Dear colleague,

In the semiclassical description of your Na--K collisions, the rainbow is the angle at which two stationary points of one phase merge. The Chester--Friedman--Ursell expansion gives the amplitude before, at and beyond this merger in one formula. I derive it twice, by a change of integration variable and from a differential equation in the angle. I then state what each route assumes and evaluate the result for a Lennard-Jones model.

\section*{The integral and the claim}

Let the atoms have reduced mass $M$, collision energy $E$ and wave number $k=\sqrt{2ME}/\hbar$, and let them interact through the single potential $V(r)=4\epsilon[(\sigma/r)^{12}-(\sigma/r)^6]$. At a scattering angle $0<\theta<\pi$ the amplitude is $f=(2ik)^{-1}\sum_l(2l+1)e^{2i\eta_l}P_l(\cos\theta)$, with phase shifts $\eta_l$. Put $L=k\sigma$ and $l+\frac12=Lx$, so that $x$ is the impact parameter in units of $\sigma$.

The semiclassical model replaces the sum by an integral and $P_l$ by $(2/\pi Lx\sin\theta)^{1/2}\cos(Lx\theta-\pi/4)$. The part of the cosine containing $e^{+iLx\theta}$ gives a stationary phase where the deflection function $\Theta=(2/L)\,d\eta/dx$ equals $-\theta$. This is the attractive branch,
\begin{equation}\label{int}
f_a=\sigma e^{-3\pi i/4}\sqrt{\frac{L}{2\pi\sin\theta}}\;I,\qquad I=\int g(x)\,e^{iLp(x)}\,dx,
\end{equation}
with $g=\sqrt x$ and $p=2\eta/L+\theta x$. The minimum $\Theta(x_r)=-\theta_r$ defines the rainbow angle, and I set $s=\theta_r-\theta$. Primes denote $x$ derivatives, except on Airy functions, where they refer to the argument. Dots denote $s$ derivatives.

Both derivations treat a general integral $I$ for $L\to\infty$ under three premises.
\begin{enumerate}
\item The phase $p(x;s)$ is real, analytic and independent of $L$ on an interval $X$ for $|s|\le s_0$. At $x=x_r$, $s=0$ it has $p'=p''=0$, $p'''>0$ and $\partial_sp'<0$.
\item The bound $s_0$ is so small that $p'$ has two zeros near $x_r$, the saddles, and no others on $X$. On the lit side, $s>0$, they are a maximum $x_1$ and a minimum $x_2>x_1$. On the dark side, $s<0$, they are complex conjugates with $\mathrm{Im}\,x_2>0$.
\item The amplitude $g$ is smooth and independent of $L$, vanishes outside a compact part of $X$, and is analytic in a complex neighbourhood of $x_r$ containing the saddles.
\end{enumerate}
Define
\begin{equation}\label{zA}
A=\frac{p(x_1)+p(x_2)}2,\qquad \frac43z^{3/2}=p(x_1)-p(x_2),
\end{equation}
\begin{equation}\label{pq}
p_0\mp\sqrt z\,q_0=g(x_{1,2})\sqrt{\frac{\mp2\sqrt z}{p''(x_{1,2})}},
\end{equation}
where the upper signs belong to $x_1$. On the dark side $z<0$ and $\sqrt z=i|z|^{1/2}$, and the outer root in \eqref{pq} is the one that tends to a positive value as $s\to0$. The claim is that, uniformly for $|s|\le s_0$,
\begin{equation}\label{cfu}
I\sim2\pi e^{iLA}\left[p_0L^{-1/3}\mathrm{Ai}(-L^{2/3}z)-iq_0L^{-2/3}\mathrm{Ai}'(-L^{2/3}z)\right].
\end{equation}
I abbreviate the bracket as $p_0W_0+q_0W_1$, with
\begin{equation}\label{W}
W_0=L^{-1/3}\mathrm{Ai}(-L^{2/3}z),\qquad W_1=-iL^{-2/3}\mathrm{Ai}'(-L^{2/3}z).
\end{equation}
Both routes use van der Corput's lemma: if a real phase $\Phi$ has $|\Phi'''|$ bounded below by a positive constant on an interval, then $|\int we^{iL\Phi}dx|$ is at most a constant times $L^{-1/3}(\sup|w|+\int|w'|\,dx)$.

\section*{First derivation: mapping the phase onto a cubic}

The normal-form theorem for a cubic critical point applies under the first premise. It supplies analytic functions $z(s)$ and $A(s)$, and a variable $u(x,s)$ analytic in both arguments near $(x_r,0)$ with $du/dx>0$, such that
\begin{equation}\label{map}
p=\frac{u^3}3-zu+A.
\end{equation}
Away from the saddles both sides increase monotonically, so \eqref{map} continues $u$ over all of $X$. Differentiating once and twice gives
\begin{equation}\label{dmap}
p'\frac{dx}{du}=u^2-z,\qquad p''\left(\frac{dx}{du}\right)^2+p'\frac{d^2x}{du^2}=2u.
\end{equation}
Since $dx/du$ is finite and positive, the first relation sends $x_1$ to $u=-\sqrt z$ and $x_2$ to $u=+\sqrt z$. There \eqref{map} reads $p(x_{1,2})=A\pm\frac23z^{3/2}$, whose sum and difference are \eqref{zA}. The second relation gives $dx/du=[\mp2\sqrt z/p''(x_{1,2})]^{1/2}$ at these points.

Now divide the transformed amplitude by $u^2-z$:
\begin{equation}\label{div}
G(u)\equiv g\frac{dx}{du}=p_0+q_0u+(u^2-z)h(u).
\end{equation}
Setting $u=\mp\sqrt z$ yields \eqref{pq}. The coefficients $p_0$, $q_0$ and the quotient $h$ are built from divided differences of an analytic function and are even in $\sqrt z$, so they stay analytic through $z=0$. Outside the support of $G$ the quotient is $h=-(p_0+q_0u)/(u^2-z)$, which decays at infinity. We may therefore integrate each term over the whole $u$ axis.

Rescaling $u$ by $L^{-1/3}$ in Airy's integral $\mathrm{Ai}(y)=(2\pi)^{-1}\int e^{i(t^3/3+yt)}dt$ gives the first term, and applying $(i/L)\,\partial_z$ to it gives the second:
\begin{equation}\label{airy}
\int e^{iL(u^3/3-zu)}du=2\pi W_0,\qquad \int u\,e^{iL(u^3/3-zu)}du=2\pi W_1.
\end{equation}
In the third term $u^2-z$ is the derivative of the cubic, so we integrate by parts. The boundary terms vanish with $h$, leaving
\begin{equation}\label{rem}
I=2\pi e^{iLA}(p_0W_0+q_0W_1)+\frac iLe^{iLA}\int\frac{dh}{du}\,e^{iL(u^3/3-zu)}du.
\end{equation}
The third derivative of the cubic is 2 for every $z$, while $dh/du$ is bounded and $d^2h/du^2$ is absolutely integrable, uniformly in $s$. Van der Corput's lemma makes the last term $O(L^{-4/3})$, which proves \eqref{cfu}. Dividing $dh/du$ as in \eqref{div} defines $p_1$ and $q_1$, and repetition gives the full expansion
\begin{equation}\label{series}
I\sim2\pi e^{iLA}\sum_{n\ge0}\left(\frac iL\right)^n(p_nW_0+q_nW_1).
\end{equation}

At the merger itself, put $\gamma=(2/p''')^{1/3}$. Inverting the Taylor series of \eqref{map} gives $x-x_r=\gamma u-\gamma^2p''''u^2/(12p''')+\dots$, and $p_0$ and $q_0$ become the value and slope of $G$ at $u=0$:
\begin{equation}\label{lim}
p_0=\gamma g,\qquad q_0=\gamma^2\left(g'-\frac{g\,p''''}{6p'''}\right),
\end{equation}
with everything evaluated at $x_r$.

\section*{Second derivation: a differential equation in the angle}

Here the integration variable stays $x$, and I use the fact that the scattering phase has the form $p=\phi(x)-sx$. Put $m=(x_1+x_2)/2$ and $\delta=(x_2-x_1)/2$. By the Weierstrass preparation theorem $m$ and $\delta^2$ are analytic in $s$, and
\begin{equation}\label{v}
v(x)=\frac{(x-m)^2-\delta^2}{p'(x)}
\end{equation}
is analytic on $X$. Let $\chi$ be a smooth cutoff in $X$, equal to 1 near the saddles and on the support of $g$, and write $K[w]=\int\chi we^{iLp}dx$, so that $I=K[g]$. Van der Corput's lemma near $x_r$, with integration by parts elsewhere, gives $K[w]=O(L^{-1/3})$. Terms containing $\chi'$ include no saddle, so they are smaller than any power of $1/L$ and I drop them.

Any amplitude $w$ analytic near the saddles can be written $w=\bar w+\hat w\,(x-m)+p'\tilde w$, where $\bar w$ is the mean of its two saddle values and $\hat w=[w(x_2)-w(x_1)]/2\delta$. Integration by parts then gives
\begin{equation}\label{red}
K[w]=\bar wK[1]+\hat wK[x-m]+\frac iLK[\tilde w'].
\end{equation}

\paragraph{The equation.} Let $A$ be the mean of the two saddle phases and $Y=e^{-iLA}K[1]$. Since $dp(x_j)/ds=-x_j$, we have $\dot A=-m$, and hence
\begin{equation}\label{dY}
\dot Y=-iLe^{-iLA}K[x-m],\qquad \ddot Y=iL\dot mY-L^2e^{-iLA}K[(x-m)^2].
\end{equation}
By \eqref{v}, $K[(x-m)^2]=\delta^2K[1]+(i/L)K[v']$. Reducing $K[v']$ with \eqref{red} closes the system:
\begin{equation}\label{ode}
\ddot Y-\nu\dot Y+(L^2\delta^2+iL\kappa)Y=R,\qquad R=O(L^{-1/3}).
\end{equation}
The coefficients $\nu=[v'(x_2)-v'(x_1)]/2\delta$ and $\kappa=\frac12[v'(x_1)+v'(x_2)]-\dot m$ are analytic in $s$. To evaluate them, differentiate $\phi'(x_j)=s$, which gives $\dot x_j=1/p''(x_j)$ and $\lambda_j\equiv\ddot x_j/\dot x_j=-p'''(x_j)/p''(x_j)^2$. Expanding \eqref{v} about a saddle gives $v'(x_{1,2})=\dot x_{1,2}\mp\delta\lambda_{1,2}$, so that
\begin{equation}\label{nk}
\nu=\frac{\dot\delta}\delta+\frac{\lambda_1+\lambda_2}2,\qquad \kappa=\frac\delta2(\lambda_2-\lambda_1).
\end{equation}
Near the merger $\delta^2\simeq2s/p'''$, so the rainbow is a simple turning point of \eqref{ode}.

\paragraph{Its solution.} Try $F=PW_0+QW_1$, where $P$, $Q$ and the $z$ in \eqref{W} are unknown functions of $s$. Airy's equation $\mathrm{Ai}''(y)=y\,\mathrm{Ai}(y)$ gives $\dot W_0=-iL\dot zW_1$ and $\dot W_1=-iLz\dot zW_0$. On the left of \eqref{ode} the terms in $L^2$ cancel if $z\dot z^2=\delta^2$. The real solution analytic at $s=0$ is
\begin{equation}\label{zint}
\frac23z^{3/2}=\int_0^s\delta\,ds=\frac{p(x_1)-p(x_2)}2,
\end{equation}
which recovers \eqref{zA}. The terms in $L$ that multiply $W_0$ and $W_1$ cancel if
\begin{equation}\label{tr}
\begin{aligned}
2z\dot z\dot Q+(\dot z^2+z\ddot z-\nu z\dot z)Q&=\kappa P,\\
2\dot z\dot P+(\ddot z-\nu\dot z)P&=\kappa Q.
\end{aligned}
\end{equation}
The combinations $B_\pm=z^{-1/4}(P\pm\sqrt z\,Q)$ decouple this pair:
\begin{equation}
2\delta\dot B_\pm+(\dot\delta-\nu\delta\mp\kappa)B_\pm=0.
\end{equation}
With \eqref{nk} we obtain $\dot B_+/B_+=\lambda_2/2$ and $\dot B_-/B_-=\lambda_1/2$. Thus $B_-$ and $B_+$ are constant multiples of $|\dot x_1|^{1/2}$ and $|\dot x_2|^{1/2}$. Both grow as $s^{-1/4}$ at the merger, so $Q=z^{-1/4}(B_+-B_-)/2$ is finite there if the two constants are equal, and diverges otherwise. Choosing both as $\sqrt2$ gives
\begin{equation}\label{PQ}
P\mp\sqrt z\,Q=\sqrt{\frac{\mp2\sqrt z}{p''(x_{1,2})}}.
\end{equation}
The two right sides are one analytic function taken at $\mp\sqrt s$, so $P$ and $Q$ are analytic in $s$.

\paragraph{The remainder.} Let $H$ be $F$ with Bi in place of Ai. Inserted in \eqref{ode}, $F$ leaves the residual $(\ddot P-\nu\dot P)W_0+(\ddot Q-\nu\dot Q)W_1$. The linear map from $(W_0,W_1)$ to $(F,\dot F/L)$ has determinant $-i\dot z(P^2-zQ^2)+O(1/L)$, which stays away from zero. The residual is therefore a combination of $F$ and $\dot F/L$ with bounded coefficients, and the same coefficients serve for $H$. Absorbing them in the operator makes $F$ and $H$ homogeneous solutions. It keeps $R=O(L^{-1/3})$, because $Y$ and $\dot Y/L$ are of that order.

The Wronskian of $F$ and $H$ is of order one, since $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. Form the Green's function with $F$ at the smaller and $H$ at the larger of its arguments $s$ and $t$, so that the decay of Ai offsets the growth of Bi. It is bounded by a constant times $L^{-2/3}\rho(s)\rho(t)$, where $\rho(s)=(1+L^{2/3}|s|)^{-1/4}$. As $\int\rho\,dt=O(L^{-1/6})$,
\begin{equation}
Y=c_1F+c_2H+O(L^{-7/6}\rho),
\end{equation}
and the same bound holds for the remainder of $\dot Y/L$.

\paragraph{The constants.} At $s=-s_0$ there is no real saddle, so $Y$ is smaller than any power of $1/L$. There $H$ is exponentially large and of the order of its maximum. Hence $c_2H$ is $O(L^{-7/6})$ throughout and exponentially small on the lit side.

At fixed $s>0$, ordinary stationary phase gives
\begin{equation}\label{sp}
e^{-iLA}I=\sqrt{\frac{2\pi}L}\left(a_1e^{i\omega}+a_2e^{-i\omega}\right)+O(L^{-3/2}),
\end{equation}
with $a_j=g(x_j)|p''(x_j)|^{-1/2}$ and $\omega=\frac23Lz^{3/2}-\frac\pi4$; for $g=\chi$ this is $Y$. The large-argument forms of Ai and $\mathrm{Ai}'$ give $F\simeq(4\pi L)^{-1/2}(B_-e^{i\omega}+B_+e^{-i\omega})$. Comparing the two at an $s$ of order $s_0$ where the waves are in phase yields $c_1=2\pi+O(L^{-5/6})$.

Finally, \eqref{red} and \eqref{dY} give $I=e^{iLA}[\bar gY+(i/L)\hat g\dot Y]+O(L^{-4/3})$. Since $(i/L)\dot F=\dot z(zQW_0+PW_1)+O(L^{-4/3})$, the coefficients of $2\pi e^{iLA}W_0$ and $2\pi e^{iLA}W_1$ are $p_0=\bar gP+\hat gz\dot zQ$ and $q_0=\bar gQ+\hat g\dot zP$. With $\sqrt z\,\dot z=\delta$ they satisfy
\begin{equation}
p_0\mp\sqrt z\,q_0=(\bar g\mp\hat g\delta)(P\mp\sqrt z\,Q).
\end{equation}
Because $\bar g\mp\hat g\delta=g(x_{1,2})$, this is \eqref{pq}. We have reached \eqref{cfu} again, with remainder $O(L^{-7/6})$.

\section*{What each route assumes}

Both routes rest on the three premises, which exclude a third saddle and an end point near $x_r$. Both bound the absolute error, so neither gives a relative error far on the dark side, where Ai is exponentially small.

The first route takes the normal-form theorem as given. It allows any analytic dependence of $p$ on $s$ that meets the first premise, and it needs no matching, because Airy's integral fixes the factor $2\pi$. It delivers the remainder $O(L^{-4/3})$ and all the terms of \eqref{series}.

The second route needs no map, but it assumes that $s$ enters through the term $-sx$, as the angle does in \eqref{int}. It uses the preparation theorem and the large-argument forms of the Airy functions. It also needs a whole interval of angles, since decay at the dark end removes Bi and stationary phase on the lit side fixes the normalisation. It delivers the first two terms, with the weaker bound $O(L^{-7/6})$.

\section*{Numbers for the Na--K model}

Take masses of 23 and 39 amu and $E=200$ meV, with the assumed model parameters $\epsilon=25$ meV and $\sigma=0.5$ nm. Then $L=186$, and all the numbers below belong to this model. As a further premise I take the phase shift to first order in $V$ along a straight path, $2\eta=-(k/2E)\int_{-\infty}^{\infty}V(\sqrt{\sigma^2x^2+y^2})\,dy$. This gives
\begin{equation}
p=\frac\epsilon E\left(\frac{3\pi}{4x^5}-\frac{63\pi}{128x^{11}}\right)+\theta x,\qquad p'=\theta_r\left[\left(\frac{x_r}x\right)^6-1\right]^2-s,
\end{equation}
with $x_r=(231/80)^{1/6}=1.193$ and $\theta_r=50\pi\epsilon/77E=0.255$ rad. The saddles are
\begin{equation}
x_{1,2}=x_r\left(1\pm\sqrt{s/\theta_r}\right)^{-1/6}.
\end{equation}
I define the integral over $0<x<\infty$ along the ray $\arg x=\pi/22$, on which the integrand decays at both ends. For $\theta>0$ the ends contain no saddle, so the cutoff required by the third premise changes $I$ by less than any power of $1/L$ at fixed $\epsilon/E$.

For real $g$ the coefficients $p_0$ and $q_0$ are real on both sides of the rainbow. The attractive branch alone therefore has the weighted cross section
\begin{equation}\label{S}
S\equiv|f_a|^2\sin\theta=2\pi\sigma^2\left[p_0^2L^{1/3}\mathrm{Ai}(-\xi)^2+q_0^2L^{-1/3}\mathrm{Ai}'(-\xi)^2\right],
\end{equation}
where $\xi=L^{2/3}z$. On the lit side $a_2/a_1=(x_2/x_1)^4>1$, so both $p_0$ and $q_0$ are positive. Since Ai and $\mathrm{Ai}'$ have no common zero, \eqref{S} does not vanish at its minima.

At the rainbow $\gamma=(x_r^2/36\theta_r)^{1/3}$, and \eqref{lim} gives $p_0=\gamma\sqrt{x_r}=0.587$ and $q_0=4\gamma^2/\sqrt{x_r}=1.06$. Near it $z\simeq\gamma s$, so one unit of $\xi$ corresponds to $1/(\gamma L^{2/3})=0.0571$ rad. The table gives $S$ in nm$^2$ from quadrature along the ray, from \eqref{S} and from \eqref{sp}.

\begin{center}
\begin{tabular}{ccccc}
$\theta/\theta_r$ & $\xi$ & quadrature & uniform & stationary phase\\
\hline
1/2 & $2.48$ & 0.446 & 0.446 & 0.466\\
3/4 & $1.17$ & 1.23 & 1.23 & 1.28\\
1 & $0$ & 0.410 & 0.410 & diverges\\
1.2 & $-0.865$ & 0.0696 & 0.0696 & no real saddle
\end{tabular}
\end{center}

At these four angles the complex value \eqref{cfu} differs from the quadrature by 2.3, 1.7, 1.3 and 1.1 per cent, respectively. The maximum of \eqref{S} between $3\theta_r/5$ and $\theta_r$ lies at $\theta=0.190$ rad, and at $\theta_r$ itself $S$ has fallen to 0.33 of that peak. If you identified the peak with the classical rainbow angle, you would therefore underestimate $\theta_r$, and with it the well depth of this model, by 25 per cent.

The uniform result \eqref{S} is compared in the figure with ordinary stationary phase \eqref{sp} and with the quadrature values, on the lit side up to the rainbow angle, for $L=186$ and $\epsilon/E=0.125$. Stationary phase follows the oscillation closely at the smaller angles but diverges as $\theta\to\theta_r$. The uniform curve passes through its peak at $\theta/\theta_r=0.75$ and then falls to the finite value that the quadrature gives at the rainbow.

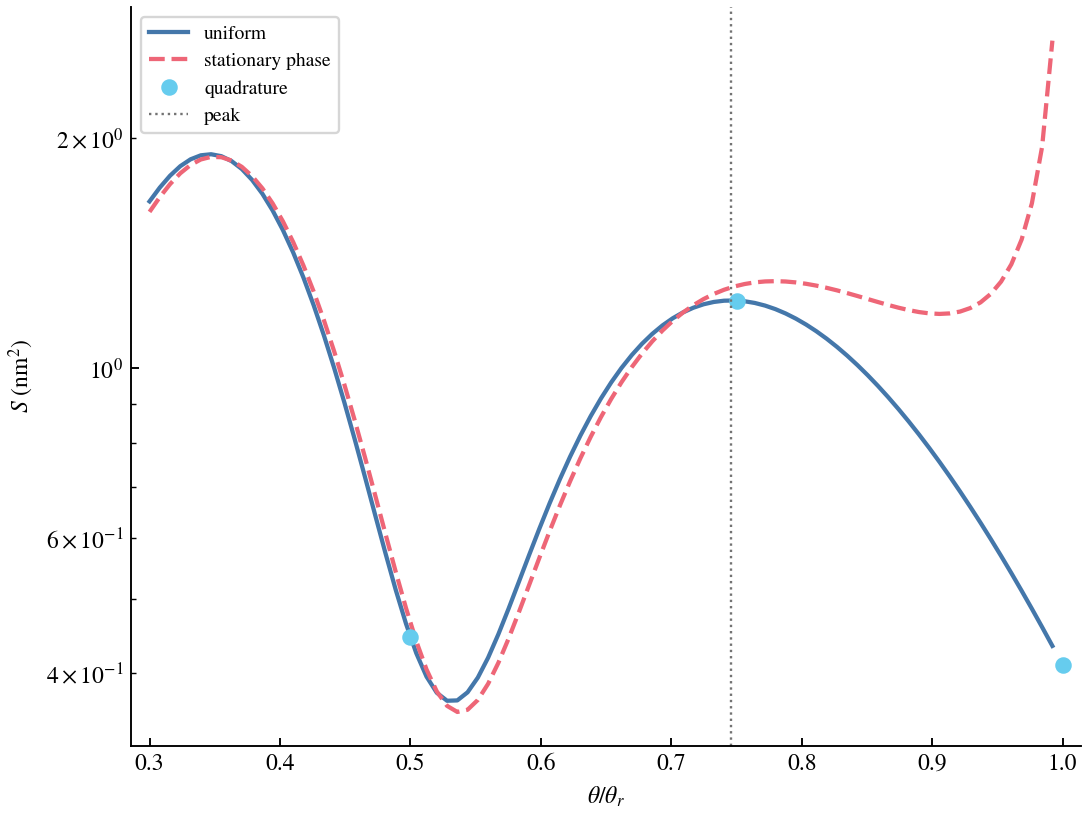

